\section*{Chemical potential of the ideal Fermi gas in one, two and three dimensions}

\subsection*{Model and conventions}

Independent electrons occupy one band, and their number is fixed. Energies are measured from the band bottom. The density of states is
\begin{equation}
g(E)=C\,E^{s-1},\qquad E>0,\quad s>0 .
\label{dos}
\end{equation}
The constant $C$ includes spin. A parabolic band in $d$ dimensions has $s=d/2$. Write $E_F=\mu(T=0)$, $t=kT/E_F$, $m=\mu/E_F$ and $x=\mu/kT=m/t$.

At $T=0$ the number is $CE_F^s/s$. Equating this to the number at temperature $T$ gives
\begin{equation}
s\,t^s I_s(x)=1,\qquad I_s(x)=\int_0^\infty\frac{z^{s-1}}{e^{z-x}+1}\,dz .
\label{number}
\end{equation}

The setting is a model of the Shockley surface band on Cu(111): free motion in the surface plane, a parabolic dispersion, no exchange of electrons with the bulk, and an assumed $E_F$ of 0.4 eV. The temperature is 300 K, so $t=0.0646$. The flat surface has $s=1$. A second version of the model confines the band to a narrow strip of terrace and keeps one transverse subband. It has $s=1/2$ and the same assumed $E_F$, now measured from the subband bottom.

\subsection*{Low-temperature number equation}

Integrate by parts with $H(E)=E^s/s$ and set $E=\mu+kTz$:
\begin{equation}
\int_0^\infty E^{s-1}f\,dE=\int_{-x}^{\infty}H(\mu+kTz)\,w(z)\,dz,
\qquad w(z)=\frac{e^z}{(e^z+1)^2}.
\end{equation}
For $x\to\infty$, expand $H$ about $\mu$ in the region $|z|<x/2$. The rest of the range contributes exponentially small terms. The weight $w$ is even, so odd powers of $z$ cancel. The even moments are
\begin{equation}
\int_{-\infty}^{\infty}w\,dz=1,\qquad
\int_{-\infty}^{\infty}\frac{z^2}{2}\,w\,dz=\frac{\pi^2}{6},\qquad
\int_{-\infty}^{\infty}\frac{z^4}{24}\,w\,dz=\frac{7\pi^4}{360}.
\end{equation}
Multiplying by $s/E_F^s$ turns the number condition into
\begin{equation}
m^s+A\,t^2m^{s-2}+B\,t^4m^{s-4}+O(t^6)=1,
\label{somm}
\end{equation}
\begin{equation}
A=\frac{\pi^2}{6}\,s(s-1),\qquad
B=\frac{7\pi^4}{360}\,s(s-1)(s-2)(s-3).
\end{equation}

\subsection*{Wrong attempt: the $t^4$ result below is false}

Insert $m=1+at^2+b_{\rm w}t^4$ into \eqref{somm}. The subscript w marks the wrong coefficient. Expand the powers:
\begin{equation}
m^s=1+s\,(at^2+b_{\rm w}t^4)\quad\text{[wrong]},\qquad
m^{s-2}=1+(s-2)at^2+O(t^4).
\label{faulty}
\end{equation}
Order $t^2$ gives $sa+A=0$, hence
\begin{equation}
a=-\frac{\pi^2}{6}(s-1).
\label{a}
\end{equation}
Order $t^4$ gives $sb_{\rm w}+(s-2)Aa+B=0$. With $A=-sa$,
\begin{equation}
b_{\rm w}=(s-2)a^2-\frac{B}{s}
=\frac{\pi^4}{360}(s-1)(s-2)(3s+11)\quad\text{[wrong]}.
\label{bw}
\end{equation}
The attempt therefore ends with
\begin{align}
\text{1D:}\quad \mu&=E_F\left(1+\frac{\pi^2t^2}{12}+\frac{5\pi^4t^4}{192}\right)\quad\text{[wrong]},\\
\text{3D:}\quad \mu&=E_F\left(1-\frac{\pi^2t^2}{12}-\frac{31}{8}\,\frac{\pi^4t^4}{360}\right)\quad\text{[wrong]}.
\end{align}

\subsection*{Symptom}

Test the general formula at $s=2$, a density of states linear in $E$. There
\begin{equation}
I_2(x)=\frac{x^2}{2}+\frac{\pi^2}{6}-\rho(x),\qquad
\rho(x)=\int_0^\infty\ln\!\left(1+e^{-x-u}\right)du .
\label{i2}
\end{equation}
Proof: both sides equal $\pi^2/12$ at $x=0$, and both have the derivative $\ln(1+e^x)$. Since $\ln(1+y)\le y$ for $y\ge0$, the remainder obeys $0<\rho(x)\le e^{-x}$. It contributes to no power of $t$. Condition \eqref{number} then reads $m^2+\pi^2t^2/3=1$ up to exponentially small terms, so
\begin{equation}
m=\sqrt{1-\frac{\pi^2t^2}{3}}=1-\frac{\pi^2t^2}{6}-\frac{\pi^4t^4}{72}+O(t^6).
\label{root}
\end{equation}
Formula \eqref{bw} gives $b_{\rm w}=0$ at $s=2$. The $t^2$ terms agree and the $t^4$ terms do not.

The same symptom appears as a violation of particle number. Putting the wrong $\mu$ back into the left side of \eqref{somm}, with every power expanded in full, gives
\begin{equation}
\frac{N(\mu_{\rm w})}{N}=1+\frac{s(s-1)^3\pi^4}{72}\,t^4+O(t^6).
\end{equation}
The wrong $\mu$ holds too many electrons in 3D and too few in 1D. At $s=1$ the $t^4$ excess vanishes, so the flat surface band cannot reveal the slip.

\subsection*{Faulty line}

The fault is the first expansion in \eqref{faulty}. It is linear in the shift $m-1$, but the square of the first-order shift, $(at^2)^2=a^2t^4$, has the same order as $b\,t^4$. The binomial series to that order is
\begin{equation}
m^s=1+s\,at^2+\left[s\,b+\frac{s(s-1)}{2}\,a^2\right]t^4+O(t^6).
\label{mend}
\end{equation}
The second expansion in \eqref{faulty} is sound, because its factor $t^2$ in \eqref{somm} leaves room for one power of the shift alone.

\subsection*{Mended derivation}

Order $t^2$ is unchanged, and $a$ keeps the value \eqref{a}. Order $t^4$ now reads
\begin{equation}
s\,b+\frac{s(s-1)}{2}\,a^2+(s-2)Aa+B=0 .
\end{equation}
With $A=-sa$ this becomes
\begin{equation}
b=\frac{s-3}{2}\,a^2-\frac{B}{s}
=\frac{\pi^4}{360}(s-1)(s-3)\bigl[5(s-1)-7(s-2)\bigr].
\end{equation}
The bracket equals $9-2s$, so
\begin{equation}
\frac{\mu}{E_F}=1-\frac{\pi^2}{6}(s-1)\,t^2+\frac{\pi^4}{360}(s-1)(s-3)(9-2s)\,t^4+O(t^6).
\label{result}
\end{equation}
At $s=2$ the last coefficient is $-\pi^4/72$, in agreement with \eqref{root}. The slip shifts the coefficient by
\begin{equation}
b_{\rm w}-b=\frac{s-1}{2}\,a^2=\frac{\pi^4}{72}(s-1)^3 .
\label{diff}
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
case & $s$ & $b/\pi^4$ & $b_{\rm w}/\pi^4$ (wrong) & $(b_{\rm w}-b)/\pi^4$\\ \hline
1D & $1/2$ & $1/36$ & $5/192$ & $-1/576$\\
2D & $1$ & $0$ & $0$ & $0$\\
3D & $3/2$ & $-1/80$ & $-31/(8\cdot 360)$ & $1/576$\\
linear $g$ & $2$ & $-1/72$ & $0$ & $1/72$
\end{tabular}
\end{center}

A numerical test in 1D uses \eqref{number} without expansion. Choose $x=50$. Then $t=[I_{1/2}(x)/2]^{-2}=0.0200$ and $m=xt$. The quotient
\begin{equation}
\frac{m-1-\pi^2t^2/12}{t^4}=2.725
\end{equation}
is to be compared with $\pi^4/36=2.706$ from the mended formula and $5\pi^4/192=2.537$ from the wrong one. It lies closer to the mended value.

\subsection*{The three curves}

\textbf{3D.} Equation \eqref{result} gives
\begin{equation}
\mu=E_F\left(1-\frac{\pi^2t^2}{12}-\frac{\pi^4t^4}{80}+O(t^6)\right).
\end{equation}

\textbf{2D.} The integral is elementary, $I_1(x)=\ln(1+e^x)$. Condition \eqref{number} becomes $t\ln(1+e^x)=1$, hence at every $t>0$
\begin{equation}
\mu=kT\ln\!\left(e^{1/t}-1\right)=E_F+kT\ln\!\left(1-e^{-1/t}\right).
\label{two}
\end{equation}
The shift from $E_F$ is exponentially small as $t\to0$, so every coefficient of its power series is zero.

\textbf{1D.} Equation \eqref{result} gives
\begin{equation}
\mu=E_F\left(1+\frac{\pi^2t^2}{12}+\frac{\pi^4t^4}{36}+O(t^6)\right).
\end{equation}

The chemical potential in units of $E_F$ is plotted against $t=kT/E_F$, with the mended series cut after $t^4$ in 1D and 3D and the exact result \eqref{two} in 2D. As $t$ grows, the 1D curve rises above $E_F$ and the 3D curve falls below it. The 2D curve stays flat at small $t$ and drops only slightly towards the right edge.

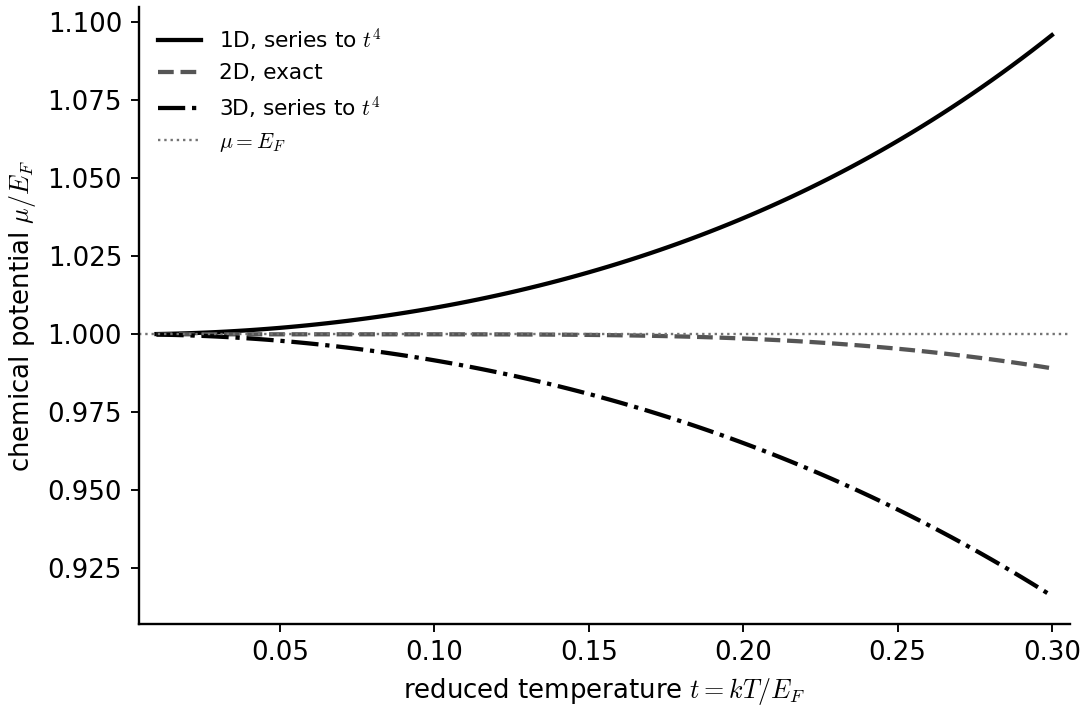

\textbf{Zeros.} At $\mu=0$ the integral is $I_s(0)=\Gamma(s)\eta(s)$, where $\eta(s)=(1-2^{1-s})\zeta(s)$ for $s\ne1$ and $\eta(1)=\ln2$. Condition \eqref{number} gives
\begin{equation}
t_0=\left[\Gamma(s+1)\,\eta(s)\right]^{-1/s}.
\end{equation}
The values are $t_0=3.48$ in 1D, $t_0=1/\ln2=1.44$ in 2D and $t_0=0.989$ in 3D. Because $I_s$ increases with $x$, each $t$ belongs to one $x$, and $\mu<0$ for $t>t_0$.

\textbf{Maximum in 1D.} The curve starts at $E_F$, rises at small $t$ and reaches zero at $t_0$. By continuity it has a maximum above $E_F$ in between. Numerical maximisation of $m=xt$ along \eqref{number}, over $1/2\le x\le4$, gives $\mu=1.23\,E_F$ at $t=0.936$.

\subsection*{Size of the error in the Cu(111) model}

\textbf{Flat surface, $s=1$.} The first-order shift $a$ is zero, and so is its square. By \eqref{diff} the slip costs nothing at order $t^4$. From \eqref{two}, $\mu$ lies below $E_F$ by 4.93 neV at 300 K.

\textbf{Strip with one subband, $s=1/2$.} The first-order shift is $+1.37$ meV. The slip makes the $t^4$ coefficient too small by the fraction $1/16$ and lowers the calculated chemical potential by
\begin{equation}
\mu_{\rm right}-\mu_{\rm w}=\frac{\pi^4}{576}\,E_F\,t^4
=\frac{\pi^4(kT)^4}{576\,E_F^3}=1.18\ \mu\mathrm{eV}.
\label{size}
\end{equation}
Here $\mu_{\rm right}$ and $\mu_{\rm w}$ are the two series cut after $t^4$. Solving \eqref{number} numerically for the strip gives a reference free of this truncation. The mended series falls short of it by 1.69 $\mu$eV, the wrong series by 2.87 $\mu$eV. The first figure is the truncation error of the mended series; the difference between the two is the slip \eqref{size}. At fixed $E_F$ the slip grows as $T^4$, so doubling the temperature multiplies it by 16.